# Potential–time curve for constant-current deposition of a metal on itself

**Problem.** A metal M stands in equilibrium with a still, supported solution of its ions. From $t=0$ a constant cathodic current deposits the metal,

$$\mathrm{M}^{n+}+n\,e^-\rightleftharpoons \mathrm{M(s)}.$$

Derive the concentration profile, the transition time $\tau$ and the electrode potential $E(t)$. Evaluate the result for tin on tin in a Sn(II) methanesulfonate bath.

## 1. Conventions and premises

The electrode surface is the plane $x=0$ and the solution fills $x>0$. The concentration of the metal ion is $c(x,t)$, its bulk value is $c_0$, and its surface value is $c_s(t)=c(0,t)$. The symbol $j>0$ denotes the **magnitude** of the cathodic current density. The potential $E$ is that of the metal against a fixed reference electrode, with the ohmic drop removed. $R$ is the gas constant, $F$ the Faraday constant and $T$ the constant temperature.

- **P1. Geometry.** The electrode is planar and uniformly accessible, and the solution is semi-infinite. The displacement of the surface by the growing deposit is left out.
- **P2. Transport.** The solution is at rest, and the supporting electrolyte is taken to carry the migration current. The metal ion therefore moves by diffusion, as a single species with a constant coefficient $D$, and takes part in no reaction in the solution.
- **P3. Initial state.** At $t=0$ the concentration is $c_0$ everywhere, and the electrode is at its equilibrium potential $E_{\mathrm{eq}}$.
- **P4. Current.** For $t>0$ the current density is constant and goes entirely into deposition. Side reactions and double-layer charging are left out.
- **P5. Reversibility.** The Nernst equation holds at every instant with the surface concentration. There is no charge-transfer or crystallisation overpotential.
- **P6. Activities.** Substrate and deposit are the same pure metal, of activity 1. The activity coefficient $\gamma$ of the ion is fixed by the supporting electrolyte and is constant.

## 2. The boundary-value problem

By P2 the molar flux in the $+x$ direction is given by Fick's first law, $N=-D\,\partial c/\partial x$. Conservation of the ion, $\partial c/\partial t=-\partial N/\partial x$, then gives

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}.\tag{1}$$

By P4 and Faraday's law, ions are removed at the surface at the constant rate per unit area

$$J=\frac{j}{nF}.\tag{2}$$

They travel towards the electrode, in the $-x$ direction, so $N(0,t)=-J$ and $D\,\partial c/\partial x=J$ at $x=0$.

Introduce the depletion $u=c_0-c$, which makes the initial condition homogeneous. With P1 and P3 the problem becomes

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2},\qquad u(x,0)=0,\qquad u(\infty,t)=0,\qquad -D\left.\frac{\partial u}{\partial x}\right|_{x=0}=J.\tag{3}$$

The potential does not appear in (3). The concentration can thus be found first and the potential obtained from it afterwards.

## 3. Solution by Laplace transformation

Define $\bar u(x,s)=\int_0^\infty u\,e^{-st}\,dt$ with $s>0$. Because $u(x,0)=0$, the time derivative transforms into $s\bar u$, and

$$s\bar u=D\frac{\partial^2\bar u}{\partial x^2},\qquad \bar u=A\,e^{-x\sqrt{s/D}}+B\,e^{x\sqrt{s/D}}.$$

The condition at infinity requires $B=0$. The constant $J$ transforms into $J/s$, so the surface condition reads $DA\sqrt{s/D}=J/s$. Solving for $A$ gives

$$\bar u(x,s)=\frac{J}{\sqrt D\,s^{3/2}}\,e^{-x\sqrt{s/D}}.\tag{4}$$

To invert (4), use the standard transform pair

$$\int_0^\infty \frac{e^{-x^2/(4Dt)}}{\sqrt{\pi t}}\,e^{-st}\,dt=\frac{e^{-x\sqrt{s/D}}}{\sqrt s}.$$

Equation (4) is this transform multiplied by $J/(s\sqrt D)$. Division by $s$ corresponds to integration over time from 0 to $t$, so

$$u(x,t)=\frac{J}{\sqrt{\pi D}}\int_0^t\frac{e^{-x^2/(4Dt')}}{\sqrt{t'}}\,dt'.\tag{5}$$

For $x>0$ substitute $z=x/(2\sqrt{Dt'})$, for which $dt'/\sqrt{t'}=-x\,dz/(\sqrt D\,z^2)$, and write $\xi=x/(2\sqrt{Dt})$. Integration by parts gives

$$u=\frac{Jx}{D\sqrt\pi}\int_\xi^\infty\frac{e^{-z^2}}{z^2}\,dz=\frac{Jx}{D\sqrt\pi}\left[\frac{e^{-\xi^2}}{\xi}-\sqrt\pi\,\operatorname{erfc}\xi\right],$$

where $\operatorname{erfc}\xi=(2/\sqrt\pi)\int_\xi^\infty e^{-z^2}dz$. Since $x/(D\xi)=2\sqrt{t/D}$, the profile is

$$c(x,t)=c_0-2J\sqrt{\frac tD}\;g(\xi),\qquad g(\xi)=\frac{e^{-\xi^2}}{\sqrt\pi}-\xi\operatorname{erfc}\xi.\tag{6}$$

By continuity, (6) holds at $x=0$ as well.

**Verification.** On differentiating $g$ the two Gaussian terms cancel, leaving $g'(\xi)=-\operatorname{erfc}\xi$. Therefore

$$\frac{\partial u}{\partial x}=-\frac JD\operatorname{erfc}\xi,\qquad \frac{\partial u}{\partial t}=\frac{J\,e^{-\xi^2}}{\sqrt{\pi Dt}}=D\frac{\partial^2u}{\partial x^2}.\tag{7}$$

The second relation is the diffusion equation. The first gives the surface condition, because $\operatorname{erfc}0=1$. The function $g$ falls from $1/\sqrt\pi$ at $\xi=0$ to zero at infinity, so $u$ vanishes both for $x\to\infty$ and for $t\to0$. All four parts of (3) are satisfied.

Integrating the second relation of (7) over $x$ gives $\frac{d}{dt}\int_0^\infty u\,dx=J$, and hence

$$\int_0^\infty (c_0-c)\,dx=\frac{jt}{nF}.\tag{8}$$

The amount missing from the solution equals the amount deposited according to Faraday's law.

## 4. Surface concentration and transition time

Put $x=0$ in (6), with $g(0)=1/\sqrt\pi$ and $J$ from (2):

$$c_s(t)=c_0-\frac{2j}{nF}\sqrt{\frac{t}{\pi D}}.\tag{9}$$

The transition time $\tau$ is defined by $c_s(\tau)=0$. Equation (9) then gives $\sqrt\tau=nFc_0\sqrt{\pi D}/(2j)$, and squaring yields the **Sand equation**

$$\boxed{\;\tau=\pi D\left(\frac{nFc_0}{2j}\right)^2\;}\tag{10}$$

By (10) the coefficient of $\sqrt t$ in (9) equals $c_0/\sqrt\tau$, so

$$\frac{c_s(t)}{c_0}=1-\sqrt{\frac t\tau}.\tag{11}$$

According to (7), $c$ increases with $x$, so its smallest value is $c_s$. The concentration is therefore positive everywhere for $t<\tau$. For $t>\tau$ equation (11) would give a negative concentration, which means that P1–P4 cannot be maintained together beyond $\tau$. Premises P5 and P6 were not used in obtaining (10) and (11).

## 5. The potential

Let $E^\circ$ be the standard potential and $c^\circ$ the standard concentration. By P5 and P6 the Nernst equation, written during electrolysis and for the initial state P3, gives

$$E(t)=E^\circ+\frac{RT}{nF}\ln\frac{\gamma\,c_s(t)}{c^\circ},\qquad E_{\mathrm{eq}}=E^\circ+\frac{RT}{nF}\ln\frac{\gamma\,c_0}{c^\circ}.$$

The metal contributes no term to either logarithm, because its activity is 1 before and during deposition. On subtraction $E^\circ$, $\gamma$ and $c^\circ$ cancel:

$$E(t)-E_{\mathrm{eq}}=\frac{RT}{nF}\ln\frac{c_s(t)}{c_0}.$$

Inserting (11) gives the required curve,

$$\boxed{\;E(t)=E_{\mathrm{eq}}+\frac{RT}{nF}\ln\left(1-\sqrt{\frac t\tau}\right)\;}\tag{12}$$

It is valid under P1–P6 for $0\le t<\tau$.

## 6. Consequences

Write $\eta=E-E_{\mathrm{eq}}$ for the concentration overpotential, and set $b=RT/(nF)$ and $y=\sqrt{t/\tau}$. Then $\eta=b\ln(1-y)$, which is negative for $0<t<\tau$, as the cathodic direction requires.

**(a) Start of the curve.** For $0\le y<1$ the logarithmic series gives

$$\eta=-b\left(y+\frac{y^2}{2}+\frac{y^3}{3}+\cdots\right).$$

The potential leaves $E_{\mathrm{eq}}$ without a jump, and the leading term is proportional to $\sqrt t$.

**(b) Inflection point.** With $dy/dt=1/(2\tau y)$, the chain rule gives

$$\frac{dE}{dt}=-\frac{b}{2\tau\,y(1-y)},\qquad \frac{d^2E}{dt^2}=\frac{b\,(1-2y)}{4\tau^2y^3(1-y)^2}.\tag{13}$$

The potential thus falls monotonically. The second derivative changes sign at $y=1/2$, that is at $t=\tau/4$, where $c_s=c_0/2$. The product $y(1-y)$ is largest there, so the curve is flattest at this point, with

$$\eta(\tau/4)=-b\ln2,\qquad \left.\frac{dE}{dt}\right|_{\tau/4}=-\frac{2b}{\tau}.\tag{14}$$

**(c) End of the curve.** As $t\to\tau$ the argument of the logarithm tends to zero, and the model potential tends to $-\infty$. Solving (12) for the time at which a chosen cut-off $\eta_c<0$ is reached gives

$$t_c=\tau\left(1-e^{\eta_c/b}\right)^2.\tag{15}$$

Hence $t_c$ approaches $\tau$ from below as the cut-off is made more negative.

**(d) Dependence on current.** By (10), the product $j\sqrt\tau=\tfrac12nFc_0\sqrt{\pi D}$ is independent of $j$, so doubling the current divides $\tau$ by four. The charge passed per unit area up to the transition is

$$Q=j\tau=\frac{\pi D\,(nFc_0)^2}{4j}.\tag{16}$$

**(e) Diffusion layer.** Define its thickness $\delta$ as $c_0-c_s$ divided by the surface gradient $J/D$. Equations (9) and (10) give

$$\delta(t)=2\sqrt{\frac{Dt}{\pi}},\qquad \delta(\tau)=\frac{nFDc_0}{j}.\tag{17}$$

## 7. Numerical illustration: Sn on Sn

Take a tin electrode in 0.1 M Sn(II) methanesulfonate with excess methanesulfonic acid as the supporting electrolyte. The reaction is $\mathrm{Sn^{2+}}+2e^-\rightleftharpoons\mathrm{Sn}$, so $n=2$. The temperature is 298.15 K and the cathodic current density is 20 mA/cm².

The bath is treated as a model system obeying P1–P6, with an **assumed** diffusion coefficient $D$ = 6.0 × 10⁻¹⁰ m²/s. The results below belong to this model and are not measured properties of a tin bath.

**Transition time.** In SI units, $c_0$ = 100 mol/m³ and $j$ = 200 A/m². Equation (2) gives a deposition rate $J$ = 0.00104 mol m⁻² s⁻¹, and (10) gives

$\tau$ = **4.39 s**.

By (16), the charge passed up to this time is $Q$ = 87.7 mC/cm². By (17), the diffusion layer has then reached a thickness of 57.9 µm.

**Potential curve.** The potential scale is $b=RT/(2F)$ = 12.85 mV. Equations (11) and (12) give the following values.

| $t/\tau$ | $t$ (s) | $c_s/c_0$ | $E-E_{\mathrm{eq}}$ (mV) |
|---|---|---|---|
| 0.01 | 0.0439 | 0.900 | −1.35 |
| 0.10 | 0.439 | 0.684 | −4.88 |
| 0.25 | 1.10 | 0.500 | −8.90 |
| 0.50 | 2.19 | 0.293 | −15.8 |
| 0.90 | 3.95 | 0.0513 | −38.2 |
| 0.99 | 4.34 | 0.00501 | −68.0 |

By (14), the inflection point lies at $t$ = 1.10 s, where the overpotential is −8.90 mV and the slope is −5.86 mV/s. By (15), a cut-off at $\eta_c$ = −100 mV is reached at $t_c$ = 4.383 s. This falls short of the transition time, 4.387 s, by 0.083 %.

Most of the fall to the cut-off comes in the last tenth of the transition time, when the surface is almost emptied of Sn(II). The figure shows $E-E_{\mathrm{eq}}$ from (12) for $j$ = 20 mA/cm², $c_0$ = 0.1 M, $T$ = 298.15 K and the assumed $D$, together with the leading term $-b\sqrt{t/\tau}$ of its series. That term describes only the start: the full curve drops below it, is flattest at $\tau/4$, and then steepens without limit as $t$ approaches $\tau$.

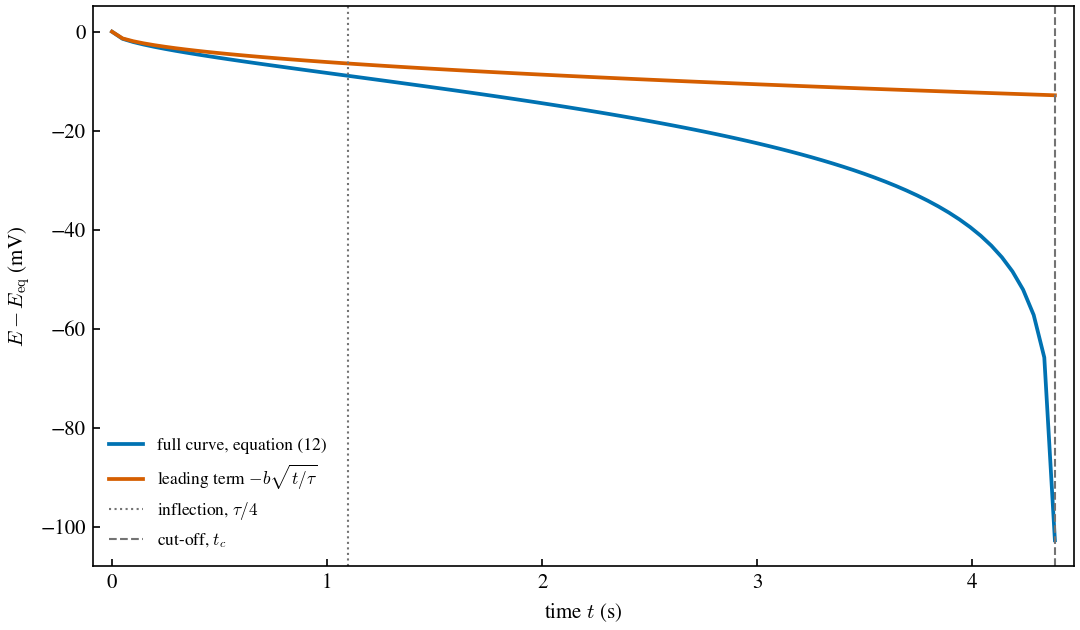

